## Depolarization of infrared intensity and its coverage maximum

In an adsorbed layer every molecule adds an oscillator to the infrared band, but it also adds an electronic polarizability that screens the light at its neighbours. The first effect raises the integrated intensity in proportion to the coverage, and the second lowers the contribution of each molecule. If the screening is strong enough, their competition gives an intensity maximum whose position depends on the electronic polarizability and the geometry of the layer.

### Premises and conventions

1. Identical upright molecules occupy sites of a lattice. The coverage $\theta$ is the fraction of these sites that is occupied, so $\theta=1$ is the full layer, with $n_s$ molecules per area.
2. The metal is a perfect conductor. Each molecule is a point dipole normal to the surface, at height $d$ above the image plane.
3. The wavelength is much longer than $d$ and than the distances that contribute to the dipole sum. The driving field $E_0$, which is the normal field at the surface without the layer, is therefore uniform, and dipole fields are taken in their static form. The field radiated by the layer is left out of $E_0$.
4. Fields vary as $e^{-i\omega t}$, with complex amplitudes. Polarizabilities are written as volumes: a dipole amplitude is $p=4\pi\varepsilon_0\,a\,E$, with $a$ in units of length cubed.
5. A single adsorbed molecule, with the action of its own image included, has the response
$$a(\omega)=a_e+\frac{a_v\,\omega_0^2}{\omega_0^2-\omega^2-i\gamma\omega}.$$
The electronic part $a_e>0$ is real and constant over the band. The vibrational part has static value $a_v>0$, frequency $\omega_0$ and damping $\gamma>0$.
6. The quantities $a_e$, $a_v$, $\omega_0$, $\gamma$ and $d$ do not depend on coverage.

### The dipole sum of the full layer

A normal dipole $p$ has the potential $pz/[4\pi\varepsilon_0(r^2+z^2)^{3/2}]$ at lateral distance $r$ and height $z$ above it. The normal field is minus the derivative with respect to $z$:
$$E_z=\frac{p}{4\pi\varepsilon_0}\,\frac{2z^2-r^2}{(r^2+z^2)^{5/2}}.$$

A neighbour in the layer has $z=0$ and contributes $-p/(4\pi\varepsilon_0r^3)$. The image of a normal dipole in a conductor points the same way as the dipole and lies at depth $d$ below the image plane, so its field at the layer follows with $z=2d$. Neighbour and image together give $-p\,g(r)/(4\pi\varepsilon_0)$, where
$$g(r)=\frac1{r^3}+\frac{r^2-8d^2}{(r^2+4d^2)^{5/2}}.$$

The dipole sum of the full layer is
$$U=\sum_{j\neq i}g(r_{ij}),$$
where the sum runs over all other sites of the lattice. It converges, since $g$ falls as $r^{-3}$ in two dimensions.

Each term is positive. With $t=2d/r$, the statement $g>0$ reads $2t^2-1<(1+t^2)^{5/2}$, and this holds because $(1+t^2)^{5/2}\ge(1+t^2)^2\ge1+2t^2$. Hence $U>0$: for equal dipoles, the field of the neighbours and their images is opposite to the dipoles.

### Mean field at partial coverage

Let $n_j$ be 1 on an occupied site and 0 on an empty one. The field at an occupied site $i$ is
$$E_i=E_0-\frac1{4\pi\varepsilon_0}\sum_{j\ne i}n_j\,g(r_{ij})\,p_j.$$

The mean-field premise replaces each product $n_jp_j$ by $\theta p$, with one common dipole $p$ on all occupied sites. Then
$$E_{\rm loc}=E_0-\frac{\theta U}{4\pi\varepsilon_0}\,p.\qquad(1)$$

For the full layer this replacement is an identity: all $n_j$ equal 1, and the uniform field on a periodic lattice gives equal dipoles.

### Two screening factors

Split the dipole into the vibrational part $p_v$ and the electronic part:
$$p=p_v+4\pi\varepsilon_0a_eE_{\rm loc}.\qquad(2)$$

Insert (1) into (2) and collect $p$. With the abbreviation
$$D=1+a_eU\theta,$$
this gives
$$p=\frac{p_v+4\pi\varepsilon_0a_eE_0}{D}.\qquad(3)$$

Insert (3) into (1). The coefficient of $E_0$ becomes $1-a_eU\theta/D=1/D$, so
$$E_{\rm loc}=\frac1D\left(E_0-\frac{\theta U}{4\pi\varepsilon_0}\,p_v\right).\qquad(4)$$

The factor $1/D$ thus enters twice. In (4) it reduces the external field that drives the vibration. In (3) it reduces the total dipole that a given vibrational dipole produces. Their product is the origin of the square in the intensity law.

### The coupled band

The vibrational response of premise 5 is
$$(\omega_0^2-\omega^2-i\gamma\omega)\,p_v=4\pi\varepsilon_0a_v\omega_0^2E_{\rm loc}.$$

Substitute (4) and move the term with $p_v$ to the left:
$$(\Omega^2-\omega^2-i\gamma\omega)\,p_v=4\pi\varepsilon_0\frac{a_v\omega_0^2}{D}E_0,\qquad
\Omega^2=\omega_0^2\left(1+\frac{a_vU\theta}{D}\right).$$

With (3), the response of a molecule in the layer to the external field, $\chi=p/(4\pi\varepsilon_0E_0)$, is
$$\chi(\omega)=\frac{a_e}{D}+\frac{a_v\omega_0^2}{D^2}\,\frac1{\Omega^2-\omega^2-i\gamma\omega}.\qquad(5)$$

The layer therefore has one band at $\Omega>\omega_0$, and the strength of its resonant term carries the factor $1/D^2$.

### Absorbed power

The local field does work on a molecule at the cycle-averaged rate $\tfrac{\omega}{2}\operatorname{Im}(pE_{\rm loc}^*)$. By (1), $pE_{\rm loc}^*$ differs from $pE_0^*$ by a real multiple of $|p|^2$, which has no imaginary part. The rate is therefore
$$\frac{\omega}{2}\operatorname{Im}(pE_0^*)=2\pi\varepsilon_0\,\omega\,|E_0|^2\operatorname{Im}\chi.$$

Let p-polarized light of field amplitude $E_{\rm in}$ arrive at angle $\varphi$ from the surface normal, with $0<\varphi<\pi/2$. At a perfect conductor the normal components of the incident and reflected waves add, so $|E_0|=2E_{\rm in}\sin\varphi$. The incident power per surface area is $\tfrac12\varepsilon_0cE_{\rm in}^2\cos\varphi$. Multiplication of the rate per molecule by $\theta n_s$ and division by the incident power give the absorbed fraction
$$A(\omega)=16\pi\,n_s\theta\,\frac{\sin^2\varphi}{\cos\varphi}\,\frac{\omega}{c}\operatorname{Im}\chi(\omega).\qquad(6)$$

### The integrated intensity

Define the integrated band intensity as $I=\int_0^\infty A\,d\omega$. The first term of (5) is real and does not contribute. The second requires
$$J=\int_0^\infty\frac{\gamma\omega^2\,d\omega}{(\Omega^2-\omega^2)^2+\gamma^2\omega^2}
=\int_0^\infty\frac{\gamma\,d\omega}{u^2+\gamma^2},\qquad u=\omega-\frac{\Omega^2}{\omega}.$$

The substitution $\omega\to\Omega^2/\omega$ changes $u$ into $-u$ and $d\omega$ into $(\Omega^2/\omega^2)\,d\omega$, once the limits are put back in order. The integrand is even in $u$, so $J$ also equals the integral with the extra factor $\Omega^2/\omega^2$. The mean of the two forms contains $(1+\Omega^2/\omega^2)\,d\omega=du$:
$$J=\frac12\int_{-\infty}^{\infty}\frac{\gamma\,du}{u^2+\gamma^2}=\frac{\pi}{2}.$$

The position $\Omega$ and the width $\gamma$ of the band have dropped out. With (5) and (6),
$$\boxed{\,I(\theta)=K\,\frac{\theta\,a_v}{(1+a_eU\theta)^2},\qquad K=\frac{8\pi^2n_s\omega_0^2}{c}\,\frac{\sin^2\varphi}{\cos\varphi}\,}\qquad(7)$$

The prefactor $K$ does not depend on coverage.

### The coverage maximum

Write $x=a_eU$. Differentiation of (7) gives
$$\frac{dI}{d\theta}=Ka_v\,\frac{(1+x\theta)-2x\theta}{(1+x\theta)^3}=Ka_v\,\frac{1-x\theta}{(1+x\theta)^3}.$$

The denominator is positive, so the derivative changes sign from plus to minus at
$$\theta^*=\frac1{a_eU},\qquad I(\theta^*)=\frac{Ka_v}{4a_eU}.\qquad(8)$$

Let $\theta_m\le1$ be the highest coverage that the layer attains. Two cases follow.

- If $a_eU\theta_m>1$, the intensity rises up to $\theta^*$ and falls from there to $\theta_m$.
- If $a_eU\theta_m\le1$, the intensity rises over the whole range and is largest at $\theta_m$.

At the maximum $D=2$, so each molecule contributes one quarter of the intensity of an isolated one. The vibrational strength $a_v$ sets the height of the maximum but not its position.

In units of the peak value, (7) becomes
$$\frac{I(\theta)}{I(\theta^*)}=\frac{4s}{(1+s)^2},\qquad s=\frac{\theta}{\theta^*}.\qquad(9)$$

This expression keeps its value when $s$ is replaced by $1/s$. The coverages $\theta$ and $\theta^{*2}/\theta$ therefore give equal intensities. If both are attainable and differ, the integrated intensity alone does not decide between them.

### Illustration: a model layer for NO on Pd(111)

Take upright NO molecules on a triangular lattice of sites that follows the symmetry of the (111) face. The model has three assumed parameters: a site spacing $b=$ 2.8 Å, a height $d=$ 1 Å above the image plane, and an electronic polarizability volume $a_e=$ 2.5 Å$^3$. All sites are taken to be attainable, so $\theta_m=1$.

**Dipole sum.** Measure lengths in units of $b$, with $\delta=d/b$ and $\rho=r/b$. The sites in one sector of 60° have $\rho^2=m^2+mn+n^2$ with integers $m\ge1$ and $n\ge0$, and six rotations of this sector cover all neighbours. Sum the sites with $\rho<\rho_c$ one by one, and replace those outside by a uniform density of $2/\sqrt3$ sites per $b^2$. The outer part follows from
$$\int_{\rho_c}^\infty\left[\frac1{\rho^3}+\frac{\rho^2-8\delta^2}{(\rho^2+4\delta^2)^{5/2}}\right]\rho\,d\rho=\frac1{\rho_c}+\frac{\rho_c^2}{(\rho_c^2+4\delta^2)^{3/2}},$$
so that
$$Ub^3\simeq6\sum_{\substack{m\ge1,\;n\ge0\\ \rho<\rho_c}}\left[\frac1{\rho^3}+\frac{\rho^2-8\delta^2}{(\rho^2+4\delta^2)^{5/2}}\right]+\frac{4\pi}{\sqrt3}\left[\frac1{\rho_c}+\frac{\rho_c^2}{(\rho_c^2+4\delta^2)^{3/2}}\right].$$

With $\rho_c=$ 40.5 this gives $Ub^3=$ 14.7, and with half that cutoff it gives 14.7. The dipole sum is $U=$ 0.668 Å$^{-3}$.

**Maximum.** The product that controls the screening is $a_eU=$ 1.67. It exceeds 1, so the maximum lies within the attainable range, at
$$\theta^*=\frac{1}{a_eU}=0.599.$$

The table follows from $D=1+a_eU\theta$ and (9). Its third column is the intensity per molecule relative to an isolated one.

| $\theta$ | $D$ | $1/D^2$ | $I(\theta)/I(\theta^*)$ |
|---|---|---|---|
| 0.2 | 1.33 | 0.562 | 0.751 |
| 0.4 | 1.67 | 0.360 | 0.960 |
| 0.599 | 2 | 1/4 | 1 |
| 0.8 | 2.34 | 0.183 | 0.979 |
| 1 | 2.67 | 0.140 | 0.937 |

In this model the full layer has a weaker band than the layer at $\theta^*$. Its intensity equals that at the coverage $\theta^{*2}=$ 0.359. If the initial slope $Ka_v$ were used to convert intensity linearly into coverage, the full layer would be assigned the coverage $1/(1+a_eU)^2=$ 0.140 instead of 1. These numbers belong to the model with its assumed spacing, height and polarizability.

The condition $a_eU\theta_m>1$ for a maximum within the attainable range is illustrated by the intensity (7) in units of $Ka_v$, plotted against coverage for three values of $a_e$, with $b=$ 2.8 Å and $d=$ 1 Å held fixed. For the smallest $a_e$ the intensity rises up to the full layer, while for the other two it passes through a maximum. The larger polarizability makes this maximum lower and moves it to smaller coverage.

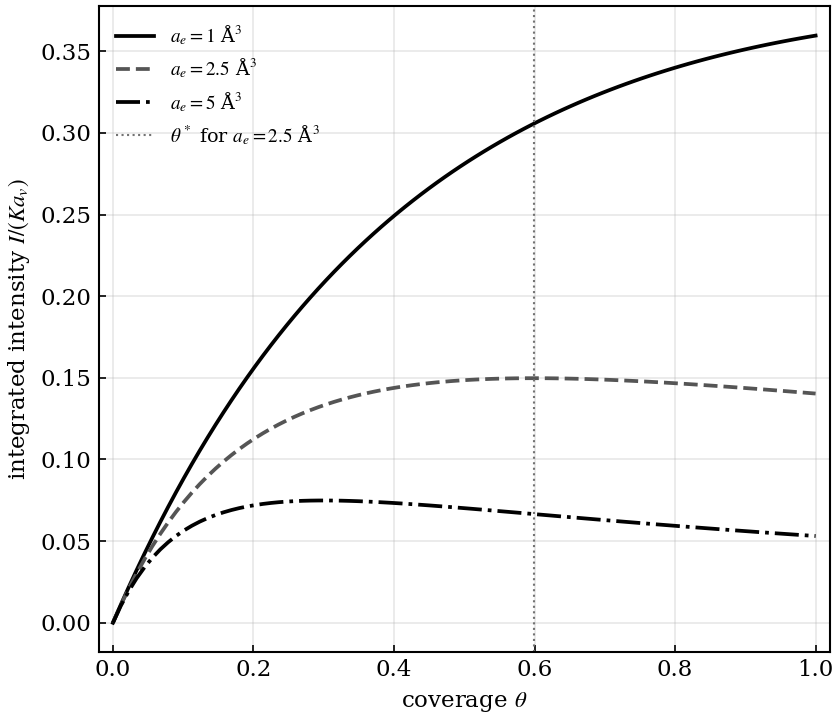

